# How a Vickers indent sets the strength of a brittle bar

Dear colleague,

A sharp indent leaves two things in a bar: a crack, and a plastic zone that keeps wedging the crack open. When you pull the bar, the wedge first makes the crack grow stably, and the bar breaks from a longer crack than the one you saw under the microscope. The strength then falls with indentation load $P$ as $P^{-1/3}$. Here is the derivation, followed by the numbers for a model bar indented at 1 to 20 N.

## 1. Premises and conventions

Tension is positive. The applied stress $s$ is uniform, acts along the bar, and is raised slowly until the bar breaks; the strength is the largest $s$ reached. $K$ is the mode I stress intensity factor, in the convention where the normal stress ahead of the crack is $K/\sqrt{2\pi r}$ at distance $r$ from the front.

1. The bar is linear elastic outside the plastic zone of the indent, and large enough to be treated as a half-space.
2. The crack that matters is a half-disc of radius $c$. It is centred on the indent, perpendicular to the surface and to the tension, and it keeps this shape as it grows. One value of $K$ represents its whole front.
3. The crack advances when $K>K_c$ and rests when $K\le K_c$. The toughness $K_c$ depends neither on $c$ nor on time. Inertia is left out, and cracks do not heal.
4. The plastic zone is small compared with $c$. It pushes the crack faces apart with a force $F$ that stays constant while the crack grows.
5. Apart from the indent, the bar is free of residual stress. Section 7 lifts this premise.

## 2. The two parts of the stress intensity

**The applied stress.** Without the crack, the plane it occupies would carry the normal stress $s$. By superposition, the cracked bar under tension has the same $K$ as a bar whose crack faces are loaded by a pressure $s$ and which carries no other load.

**The powers of $c$.** In this face-loaded problem $K$ is linear in the loads. Multiplying all elastic constants by a common factor changes the displacements but not the stresses, so $K$ can depend on ratios of elastic constants alone. The half-space with its half-disc crack contains one length, $c$. Since $K$ has the dimension of stress times the square root of length, or force divided by length to the power $3/2$, the two loads must contribute

$$K_s=Y s\sqrt{c},\qquad K_F=k\,\frac{F}{c^{3/2}},$$

with pure numbers $Y$ and $k$.

**A check on a solvable case.** For a full disc crack inside an infinite isotropic solid, with an axisymmetric pressure $p(r)$ on its faces, Sneddon's formula gives

$$K=\frac{2}{\sqrt{\pi c}}\int_0^c\frac{p(r)\,r\,dr}{\sqrt{c^2-r^2}} .$$

For $p=s$ the integral is $sc$, hence $K=2s\sqrt{c/\pi}$. This has the form $Ys\sqrt c$ with $Y=2/\sqrt\pi$.

For a force $F$ spread evenly over a central patch of radius $b$, the pressure is $F/(\pi b^2)$ for $r<b$ and zero outside. Then

$$K=\frac{2}{\sqrt{\pi c}}\,\frac{F}{\pi b^2}\left(c-\sqrt{c^2-b^2}\right)
=\frac{F}{(\pi c)^{3/2}}\left(1+\frac{b^2}{4c^2}+\dots\right).$$

The second form follows from expanding the square root in $b^2/c^2$. As $b\to0$ it has the form $kF/c^{3/2}$ with $k=\pi^{-3/2}$. The term $b^2/(4c^2)$ is the leading relative correction for a patch of finite size.

**The force and the indentation load.** A pyramid has no length of its own. Let the material under it deform by elasticity and rate-independent plasticity without an internal length, and let the crack leave the plastic zone unchanged. Indents at different loads are then scaled copies of each other. Stresses at corresponding points are equal, and forces scale with area. Both $P$ and $F$ are forces, so $F/P$ is the same number for every indent. Collecting $k$ and this ratio in one pure number $\chi$ gives

$$K(c,s)=Y s\sqrt c+\frac{\chi P}{c^{3/2}} .$$

The first term grows with $c$ and the second falls.

## 3. The crack before you pull

At $s=0$ the condition $K=K_c$ reads $\chi P/c^{3/2}=K_c$, so

$$c_0=\left(\frac{\chi P}{K_c}\right)^{2/3}.$$

A shorter crack has $K>K_c$ and advances; at $c_0$ it comes to rest. A crack that starts short under the wedge therefore has radius $c_0$ when the test begins.

## 4. The stress that holds a crack in equilibrium

Solve $K(c,s)=K_c$ for the stress and call the result $S(c)$:

$$S(c)=\frac{K_c}{Y\sqrt c}-\frac{\chi P}{Y c^2}.$$

Subtracting $K_c=YS(c)\sqrt c+\chi P/c^{3/2}$ from $K(c,s)$ gives a compact identity:

$$K(c,s)-K_c=Y\sqrt c\,\bigl[s-S(c)\bigr].$$

So the crack advances where the applied stress lies above the curve $S(c)$ and rests where it lies on or below it. The fracture problem is now a question about the shape of one curve.

Its slope is

$$\frac{dS}{dc}=-\frac{K_c}{2Yc^{3/2}}+\frac{2\chi P}{Yc^3}
=-\frac{K_c}{2Yc^{3/2}}\left(1-\frac{4\chi P}{K_c\,c^{3/2}}\right).$$

The bracket vanishes at one positive radius,

$$c_m=\left(\frac{4\chi P}{K_c}\right)^{2/3}=4^{2/3}c_0 .$$

For $c<c_m$ the bracket is negative and $S$ rises. For $c>c_m$ it is positive and $S$ falls. Hence $c_m$ is the maximum of the curve over all radii, and it lies at 2.52 times the initial radius.

To find the height of the maximum, use $\chi P=K_c c_m^{3/2}/4$:

$$s_m=S(c_m)=\frac{K_c}{Y\sqrt{c_m}}-\frac{K_c c_m^{3/2}}{4Yc_m^2}
=\frac{3K_c}{4Y\sqrt{c_m}} .$$

At this point the applied stress supplies three quarters of $K_c$, and the wedge supplies the remaining quarter.

## 5. Why the bar breaks at the maximum

A maximum of $S$ becomes a strength once we have followed the crack through the test.

**Below $s_m$.** The curve rises continuously from $S(c_0)=0$ to $S(c_m)=s_m$. For each stress $0\le s<s_m$ there is one radius between $c_0$ and $c_m$ with $S(c)=s$. If the crack is slightly shorter than this, $s>S(c)$ and it advances. If it is slightly longer, $s<S(c)$ and it rests. As you raise the stress, the crack follows the rising branch and stops whenever you stop.

The same conclusion follows from the derivative of $K$ at fixed stress. Evaluated on the equilibrium curve it is

$$\left.\frac{\partial K}{\partial c}\right|_{s=S(c)}
=\frac{YS(c)}{2\sqrt c}-\frac{3\chi P}{2c^{5/2}}
=\frac{K_c}{2c}\left[1-\left(\frac{c_m}{c}\right)^{3/2}\right],$$

which is negative for $c<c_m$. A small advance lowers $K$ below $K_c$, which is what stable growth means.

**Above $s_m$.** Since $S(c)\le s_m$ at every radius,

$$K(c,s)-K_c\ \ge\ Y\sqrt c\,(s-s_m)>0 .$$

No radius is left at which the crack could rest, and it runs through the bar. The strength is therefore $s_m$.

**If the crack does not start at $c_0$.** Suppose some other event has lengthened it to $c_i>c_0$ without changing the wedge force. It then rests until $s$ reaches $S(c_i)$. For $c_i<c_m$ it joins the rising branch, grows stably to $c_m$, and the bar breaks at the same $s_m$. For $c_i>c_m$ it starts on the falling branch and the bar breaks at once, at $S(c_i)<s_m$. Scatter of the initial radius between $c_0$ and $c_m$ thus leaves the strength unchanged.

## 6. The strength law

Insert $c_m$ into $s_m$:

$$\boxed{\,s_m=\frac{3K_c}{4Y\sqrt{c_m}}=\frac{3\,K_c^{4/3}}{4^{4/3}\,Y\,(\chi P)^{1/3}}\,}$$

At fixed $K_c$, $Y$ and $\chi$ this is $s_m\propto P^{-1/3}$. Eight times the load halves the strength.

**Toughness from a strength test.** Solving the law for $K_c$ gives

$$K_c=4\left(\frac{Ys_m}{3}\right)^{3/4}(\chi P)^{1/4}.$$

No crack length appears in this formula. The coefficient $\chi$ enters with the power $1/4$, so a small relative error in $\chi$ contributes a quarter of itself to $K_c$.

**The shape near failure.** With $u=c/c_m$ the equilibrium curve loses all its parameters:

$$\frac{S}{s_m}=\frac{4}{3\sqrt u}-\frac{1}{3u^2}
=1-\frac{(u-1)^2}{2}+\dots$$

The expansion uses the vanishing first derivative and the second derivative $-1$ at $u=1$. The top is flat: close to failure, a small relative shortfall $\delta$ in stress corresponds to a relative shortfall $\sqrt{2\delta}$ in crack radius. If you interrupt a test just before failure and measure the crack, its radius will lie below $c_m$ by a larger fraction than the stress lies below $s_m$.

**What the wedge costs.** Imagine that the wedge force is removed after indentation and the crack stays at $c_0$. Then $K=Ys\sqrt c$ grows with $c$, there is no stable stage, and the bar breaks at

$$s_a=\frac{K_c}{Y\sqrt{c_0}} .$$

The ratio of the two strengths is

$$\frac{s_m}{s_a}=\frac34\sqrt{\frac{c_0}{c_m}}=\frac{3}{4^{4/3}},$$

or 0.472, whatever the load and the material parameters. Since $c_0\propto P^{2/3}$, the strength $s_a$ also falls as $P^{-1/3}$. The exponent therefore cannot tell you whether the wedge is present. Comparing bars with and without it at the same load can.

## 7. A uniform residual stress in addition

Suppose now that the bar carries a residual stress $\sigma_R$, for instance from a film. Let it act along the bar, be uniform over the crack at every radius the crack reaches, also beyond $c_m$, and leave $\chi P$ unchanged. Let the bar survive indentation, with $\sigma_R<s_m$. The stress on the crack plane is then $s+\sigma_R$, and the identity of Section 4 becomes

$$K-K_c=Y\sqrt c\,\bigl[s+\sigma_R-S(c)\bigr].$$

The curve $S(c)$ is the old one. As $c\to0$ it tends to $-\infty$, and it rises to $s_m$ at $c_m$. There is thus one radius $c_R<c_m$ with $S(c_R)=\sigma_R$, and a crack that starts short comes to rest there. Compression makes $c_R$ shorter than $c_0$, and tension makes it longer. Loading then moves the crack along the rising branch to the same $c_m$, and the applied stress at failure is

$$s_f=s_m-\sigma_R .$$

Plot $s_f$ against $P^{-1/3}$. The model predicts a straight line whose intercept at $P^{-1/3}=0$ is $-\sigma_R$. On a double logarithmic plot the local slope is

$$\frac{d\ln s_f}{d\ln P}=-\frac13\,\frac{s_m}{s_m-\sigma_R},$$

because $ds_m/d\ln P=-s_m/3$ while $\sigma_R$ is constant. Compression makes the slope shallower than $-1/3$, and tension makes it steeper.

## 8. Numbers for indented bars at 1 to 20 N

Take a model brittle bar in the role of your silicon bars, with $\sigma_R=0$. Its parameters are assumed: toughness $K_c=$ 0.8 MPa m$^{1/2}$, geometry factor $Y=$ 1.2, and wedge coefficient $\chi=$ 0.06. The results belong to this model and are not measured strengths of silicon.

At $P=$ 20 N the steps are:

- The initial radius is $c_0=(\chi P/K_c)^{2/3}=$ 131 µm.
- The radius at failure is $c_m=4^{2/3}c_0=$ 330 µm.
- The strength is $s_m=3K_c/(4Y\sqrt{c_m})=$ 27.5 MPa.

The same steps at the other loads complete the table. The last column is the strength $s_a$ with the wedge removed.

| $P$ (N) | $c_0$ (µm) | $c_m$ (µm) | $s_m$ (MPa) | $s_a$ (MPa) |
|---|---|---|---|---|
| 1 | 17.8 | 44.8 | 74.7 | 158 |
| 5 | 52.0 | 131 | 43.7 | 92.4 |
| 10 | 82.5 | 208 | 34.7 | 73.4 |
| 20 | 131 | 330 | 27.5 | 58.2 |

From the lowest to the highest load the strength falls by a factor of 2.71, the cube root of the load ratio.

With the wedge, the equilibrium stress climbs from zero at $c_0$ to its maximum $s_m$ at $c_m$ and then falls, whereas without the wedge it falls from the start. The curves show $S(c)$ and $K_c/(Y\sqrt c)$ against crack radius for $P=$ 20 N, with $K_c=$ 0.8 MPa m$^{1/2}$, $Y=$ 1.2 and $\chi=$ 0.06 held fixed.

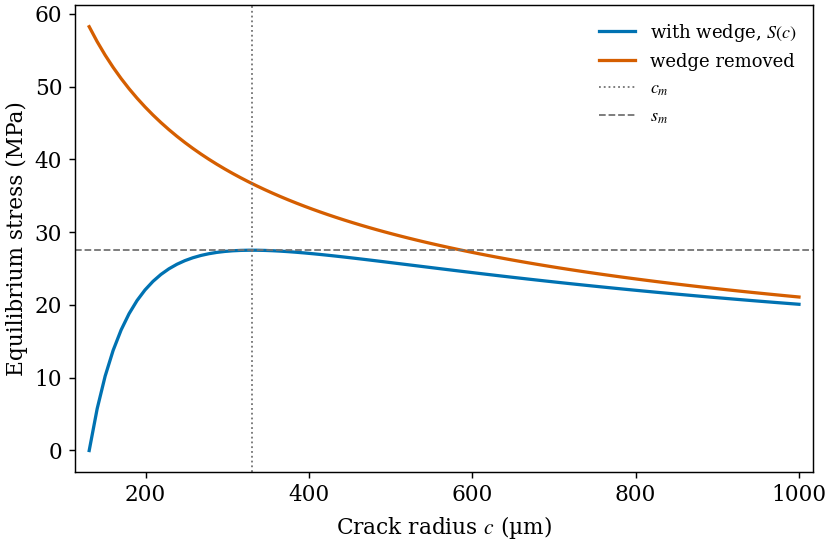

The premise of a small plastic zone can be checked within the model. Its patch radius $b$ scales as $\sqrt P$ and $c_m$ as $P^{2/3}$, so $b/c_m\propto P^{-1/6}$ is largest at the lowest load. With an assumed $b=$ 7 µm at 1 N, the leading correction found for the embedded disc, $b^2/(4c_m^2)$, is 0.61 % of the wedge term at failure. The wedge term is itself a quarter of $K_c$ there, so this correction amounts to 0.15 % of $K_c$.